Student: Two model cells run 2 Zn + O₂ → 2 ZnO and 2 Li + O₂ → Li₂O₂ at 300 K. Their assumed reversible voltages are 1.6 V and 3.0 V at a fixed oxygen pressure p₀. Per gram of metal, lithium delivers 8.83 times the energy of zinc. What happens to the energy per gram if I count the oxygen, dilute the metal, improve the metal, or seal the oxygen in a tank?

Lecturer: First the bookkeeping. A reactant of molar mass M (in g/mol) that exchanges n electrons per formula unit has the capacity

q = nF/(3.6 M) in mAh/g,

with F in C/mol, since 1 mAh is 3.6 C. In a balanced cell the same charge uses up both reactants, so their masses per charge add:

1/q = 1/q_a + 1/q_c, with a for metal and c for oxygen.

The specific energy is w = q⟨E⟩, where ⟨E⟩ = (1/Δx) ∫ E dx is the mean reversible voltage over the discharged fraction x, here from 0 to 1. At constant temperature and pressure this equals −ΔG divided by the total reactant mass. Leaving oxygen out means setting 1/q_c = 0, so that q = q_a. Casings and tank walls are not counted.

Student: Change one: I count the oxygen. Both cells take up one O atom per metal atom. Shouldn't both lose the same fraction?

Lecturer: By reasoning, no. The fraction kept is the metal's share of the reactant mass, s = q/q_a. A Li atom (6.94 amu) is lighter than an O atom (16.00 amu), and a Zn atom (65.38 amu) is heavier. Lithium must lose more than half, zinc less than half.

By calculation:

Zn: q falls from 819.9 to 658.7 mAh/g, and w from 1.31 to 1.05 Wh/g. The loss is 19.7 %.
Li: q falls from 3862 to 1168 mAh/g, and w from 11.6 to 3.50 Wh/g. The loss is 69.7 %.

Lithium's lead shrinks to a factor of 3.33.

Student: Change two: inert material makes up a fraction f = 10 % of the metal electrode's mass. Then I lose 10 % of w, surely?

Lecturer: With oxygen left out, yes, because q_a falls by the fraction f. With oxygen counted, reason from the slope. Differentiating the sum rule gives dq/dq_a = q²/q_a², hence dq/q = s dq_a/q_a. The loss is damped by s, so lithium suffers less than zinc. To first order the losses are sf: 8.03 % for zinc and 3.03 % for lithium.

By calculation, putting (1 − f)q_a into the sum rule gives the full loss

sf/(1 − f + sf),

which is 8.20 % for zinc and 3.25 % for lithium. Lithium's lead grows to a factor of 3.50.

Student: Change three: I replace lithium by a hypothetical metal with twice its q_a, at the same voltage and q_c. That must double w.

Lecturer: It does if oxygen is left out. With oxygen counted, doubling q_a halves the metal mass and leaves the oxygen mass alone. The gain is positive but less than a doubling, and the slope s² falls as q_a rises, because s falls too.

By calculation, the total mass per charge drops by the fraction s/2, so w grows by the factor 1/(1 − s/2), a gain of 17.8 %. A second doubling of q_a adds 9.78 %. Those are diminishing returns.

How far can a better metal raise w once the oxygen is counted? The plot shows w against the metal's capacity in units of lithium's, with the voltage held at 3.0 V and q_c fixed; the points mark lithium and the two doublings. Each doubling brings a smaller step, and the curve stays below the ceiling q_cE = 5.03 Wh/g, which the oxygen alone sets.

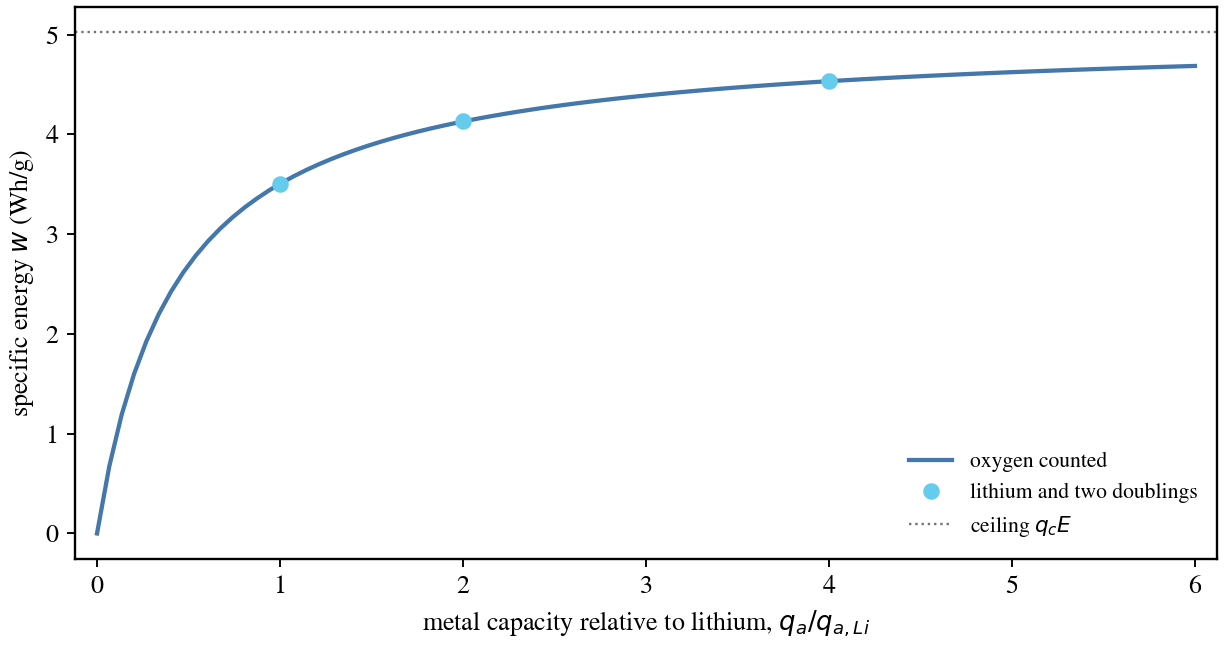

Student: Change four: the oxygen sits in a sealed tank that starts at p₀ and holds just enough for full discharge. The pressure goes to zero and its logarithm to −∞. Doesn't that ruin the energy?

Lecturer: The sign is right: falling pressure lowers E. For the size, take an ideal gas at constant temperature and volume, and pure solids. Then p = p₀(1 − x), and the Nernst equation gives

E(x) = E(0) + (RT/zF) ln(1 − x),

with z electrons per O₂: 4 for zinc, 2 for lithium. The logarithm diverges at x = 1, but its integral from 0 to 1 is −1. So the mean voltage falls by the finite amount RT/(zF), twice as much for lithium as for zinc. This mean counts the final stretch, where E(x) is negative, with its sign.

By calculation, the drop is 6.46 mV for zinc and 12.9 mV for lithium, which lowers w by 0.404 % and 0.431 %.

Student: And does it matter here whether I count the oxygen?

Lecturer: Not for the percentages. The tank changes ⟨E⟩ and leaves q alone, so either value of w shrinks by the same factor. What changes is the free-energy form: the pressure now varies, so −ΔG must be replaced by the integral of −Δ_rG over the extent of reaction.